Bragg edges in the transmission of a polycrystal, and the strain they measure along the beam

A neutron beam crosses a polycrystalline plate and the transmitted intensity is recorded against wavelength. Two results are derived: the coherent elastic cross-section, whose terms end at sharp edges, and the relation between the shift of an edge and the lattice strain along the beam.

1. Premises and conventions

• The neutron wavelength is λ, with wavenumber k = 2π/λ. The incident and scattered wavevectors are k and k′, and the scattering vector is Q = k − k′. Elastic scattering means |k′| = |k| = k.
• The crystal has unit cells of volume v₀. Its reciprocal vectors τ include the factor 2π, so planes of spacing d belong to |τ| = τ = 2π/d. The sums over τ below run over every single reciprocal vector except τ = 0; thus τ and −τ count separately, and higher orders count as vectors of their own.
• The structure factor is F(τ) = Σⱼ bⱼ exp(−Wⱼ) exp(iτ·rⱼ), summed over the nuclei of one cell. Here bⱼ is the coherent scattering length and exp(−Wⱼ) the thermal reduction of the elastic amplitude. F has the dimension of length.
• Scattering is kinematic: each grain sees the undiminished local beam, and a neutron scatters at most once within a grain. Grains are large compared with the cell, scatter independently and are oriented at random.
• Scattered neutrons do not reach the detector.

2. One crystal

For a crystal of N cells, the coherent elastic differential cross-section is the squared sum of the amplitudes:

dσ/dΩ = |F(Q)|² |Σ_R exp(iQ·R)|²

where R runs over the lattice points. The lattice sum factorises into three sums, one for each cell edge a₁, a₂, a₃. With x = Q·a₁ and N₁ cells along a₁,

|Σₙ exp(inx)|² = sin²(N₁x/2) / sin²(x/2).

Over one period of 2π this function integrates to 2πN₁, because among the N₁² products exp[i(n − n′)x] the N₁ products with n = n′ survive the integration. Away from the multiples of 2π the function stays below 1/sin²(x/2), however large N₁ is. After division by N₁, its weight therefore gathers at x = 2πm, with m an integer:

(1/N₁) |Σₙ exp(inx)|² → 2π Σₘ δ(x − 2πm).

The three conditions x = 2πm together select Q = τ. The change of variables from Q to the three products Q·aᵢ has the Jacobian v₀, so the product of the three delta functions equals δ³(Q − τ)/v₀. Per unit cell,

(1/N) dσ/dΩ = [(2π)³/v₀] Σ_τ |F(τ)|² δ³(Q − τ).   (1)

3. Average over grain orientations

In a random powder, a vector τ of fixed length points in all directions with equal probability. Its tip is spread evenly over a sphere of area 4πτ², so

⟨δ³(Q − τ)⟩ = δ(Q − τ) / (4πτ²)   (2)

where Q and τ on the right are lengths.

The total cross-section needs the integral over the directions of k′. Let 2θ be the scattering angle. Then

Q² = 2k²(1 − cos 2θ), hence Q dQ = k² sin 2θ d(2θ).

The solid angle of a ring is

dΩ = 2π sin 2θ d(2θ) = 2πQ dQ / k²   (3)

and Q runs from 0 to 2k. Combining (2) and (3) for one vector gives

∫ dΩ ⟨δ³(Q − τ)⟩ = (2π/k²) ∫₀²ᵏ Q δ(Q − τ)/(4πτ²) dQ = 1/(2k²τ) if τ < 2k, and 0 if τ > 2k.

Now multiply by (2π)³|F|²/v₀ and insert k = 2π/λ and τ = 2π/d. Since 1/(k²τ) = λ²d/(2π)³, the factors of 2π cancel. The condition τ < 2k becomes λ < 2d. The coherent elastic cross-section per unit cell is

σ(λ) = [λ²/(2v₀)] Σ_{τ: 2d > λ} d |F(τ)|².   (4)

4. The edge and the transmission

Each term of (4) grows as λ² until λ = 2d and then vanishes. Bragg's law λ = 2d sin θ shows why: at λ = 2d the angle θ is 90°, the neutron is scattered straight back, and no grain orientation can satisfy the law at a longer wavelength.

Suppose m reciprocal vectors share the same d and |F|². Setting λ = 2d in their terms gives the drop of the cross-section per cell,

Δσ = [(2d)²/(2v₀)] m d |F|² = 2m d³ |F|² / v₀.   (5)

There are 1/v₀ cells per unit volume, so the attenuation coefficient drops by

ΔΣ = Δσ/v₀ = 2m d³ |F|² / v₀².   (6)

A layer dz removes the fraction Σ(λ) dz of the beam, where Σ(λ) is the total attenuation coefficient. For a uniform plate of thickness D, integration gives the transmission

T(λ) = exp[−Σ(λ) D].   (7)

Let absorption and all other scattering vary continuously through the edge. They then cancel in the ratio of the transmissions on its two sides:

T(just below 2d) / T(just above 2d) = exp(−ΔΣ D).   (8)

5. Which strain component moves the edge

Let the beam run along z, and let all grains at depth z share a small strain tensor ε(z), measured from a reference state with spacing d₀. A lattice point r moves to (1 + ε)r. The phase τ·r of a lattice point must remain the same multiple of 2π, so the reciprocal vector becomes (1 + ε)⁻¹τ. For planes with unit normal n, its length is τ(1 − n·ε·n) to first order, and therefore

d(n) = d₀(1 + n·ε·n).   (9)

If n makes the angle α with the beam, then sin θ = cos α, and these planes reflect the wavelength

λ(n) = 2d₀(1 + n·ε·n) cos α.   (10)

The edge is the largest value of λ(n). For n along the beam, (10) gives 2d₀(1 + ε_zz). A tilt by a small α towards a transverse direction u adds 2ε_zu α to the strain term, while cos α costs α²/2. The sum 2ε_zu α − α²/2 is greatest at α = 2ε_zu, where it equals 2ε_zu². This gain is of second order in the strain. To first order the edge lies at

λₑ = 2d₀(1 + ε_zz).   (11)

The edge thus measures the normal strain along the beam; transverse and shear components do not enter at first order.

6. Strain that varies along the path

Attenuations of successive layers add in −ln T. Let B(λ) be the part of −ln T that does not come from the chosen family of planes; it is taken as known from the smooth curve on the two sides of the edge. Let H be the unit step function. Remove B and the known factor λ² by defining the normalised edge profile

p(λ) = [−ln T(λ) − B(λ)] / [ΔΣ D (λ/2d₀)²] = (1/D) ∫₀ᴰ w(z) H(λₑ(z) − λ) dz.   (12)

The weight w(z) contains the changes of d, v₀ and |F|² with strain, which are taken to be smooth. It also contains the change in the number of reflecting grains. Near its maximum, λ(n) falls quadratically with the two tilt angles of n, so the number of grains per wavelength interval is set by the curvature there, and by (10) this curvature changes by a relative amount of order ε. Hence w = 1 + O(ε) in the narrow window that holds all the λₑ(z).

The slope −dp/dλ is a weighted distribution of the local edge positions. Its centroid is

λ̄ = ∫ λ (−dp/dλ) dλ / ∫ (−dp/dλ) dλ = ∫ w λₑ dz / ∫ w dz.

Insert (11). The constant 2d₀ is unaffected by the weights, and the departure of w from 1 multiplies a strain that is itself small, which gives a second-order term. To first order,

λ̄ = 2d₀(1 + ⟨ε_zz⟩), with ⟨ε_zz⟩ = (1/D) ∫₀ᴰ ε_zz(z) dz.   (13)

With δλ = λ̄ − 2d₀, the path-averaged strain is ⟨ε_zz⟩ = δλ/(2d₀).

7. From wavelength to flight time

A neutron of mass mₙ that covers the flight path L in the time t has the speed L/t. Its de Broglie wavelength is

λ = h t / (mₙ L).   (14)

Here t is counted from the emission of the neutron. For fixed L, λ is proportional to t, so relative shifts agree:

⟨ε_zz⟩ = δλ/λ = δt/t   (15)

where λ and t on the right belong to the edge of the reference state, and δt is the shift of the edge centroid in time.

8. Numerical illustration: a cooled beryllium filter

A cooled beryllium filter has its cut-off at 3.96 Å in the strain-free reference state, and its thickness is 15 cm. The remaining parameters are those of a model, and the results below are the model's. The assumed structure is hexagonal close packing with axial ratio c/a = 1.6, nuclei at rest (W = 0) and coherent scattering length b = 8 × 10⁻¹⁵ m. All attenuation other than Bragg scattering is given the assumed constant coefficient Σᵣ = 0.01 cm⁻¹.

Step 1: identify the edge. The cell holds two nuclei, at (0, 0, 0) and (1/3, 2/3, 1/2). With Miller indices h, k, l in this step,

1/d² = (4/3)(h² + hk + k²)/a² + l²/c²
|F|² = 4b² cos²{π[(h + 2k)/3 + l/2]}.

The planes (001) have the largest spacing, d = c, but there the cosine is zero. Next come the six vectors with h² + hk + k² = 1 and l = 0. They have d = (√3/2)a and |F|² = b². These are the (100) family, with m = 6, and they set the cut-off: 2d = √3 a. The next edge belongs to (002) and lies at 2d = c = 3.66 Å, so the cut-off is the edge of a single family.

Step 2: find the cell.

a = (cut-off wavelength)/√3 = 2.29 Å
v₀ = (√3/2) a² c = 16.6 Å³

Step 3: find the drop. With d = 1.98 Å, equations (5) and (6) give

Δσ = 12 d³ b²/v₀ = 3.60 × 10⁻²⁴ cm² per cell
ΔΣ = Δσ/v₀ = 0.217 cm⁻¹

Step 4: find the transmission on the two sides of the cut-off, from (7).

Just above: T = exp(−Σᵣ D) = 0.861
Just below: T = exp[−(Σᵣ + ΔΣ) D] = 0.0330

The transmission just below the cut-off is less than a tenth of that just above it. Beyond the cut-off no Bragg term remains in (4), and the model filter passes the beam with the loss set by Σᵣ.

How do the separate Bragg edges turn into a single cut-off in a thick filter? The plot shows the transmission from (4) and (7) against wavelength for the filter of 15 cm and for a plate of 1 cm, with the same cell, b and Σᵣ. In the thin plate T falls towards each of the edges (101), (002) and (100) and jumps up there, whereas the thick filter is nearly opaque below the (100) edge, so that only this last step stands out.

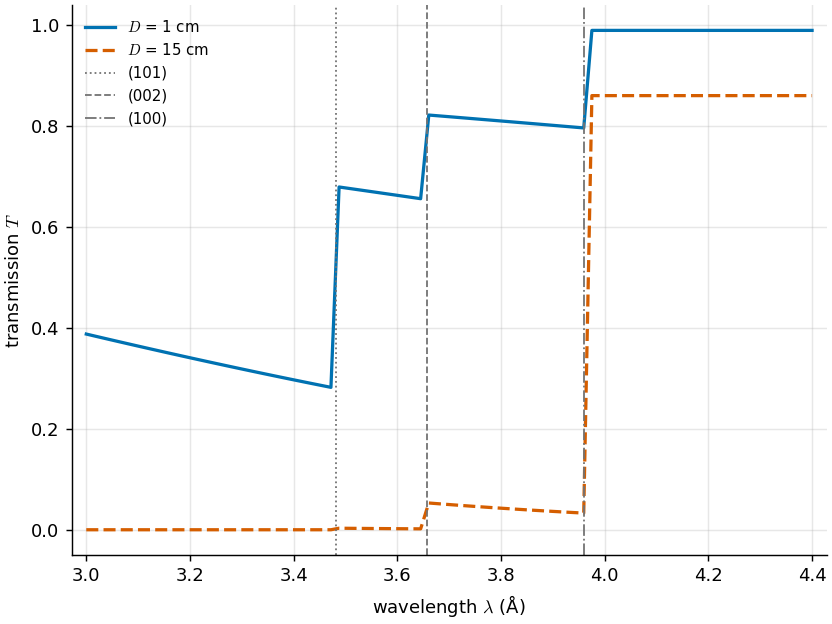

Step 5: find the strain. The filter is mounted in its holder, and its edge is compared with that of a strain-free piece at the same temperature. The flight path is 10 m. By (14) the reference edge arrives at

t = mₙ L λ/h = 0.01001 s.

The edge centroid of the mounted filter arrives later by δt = 4 × 10⁻⁶ s. Equation (15) gives

⟨ε_zz⟩ = δt/t = 4.00 × 10⁻⁴

and the cut-off moves by δλ = 0.00158 Å. The sign is positive: averaged over the thickness of the filter, the (100) planes whose normals lie along the beam are spaced more widely than in the strain-free piece.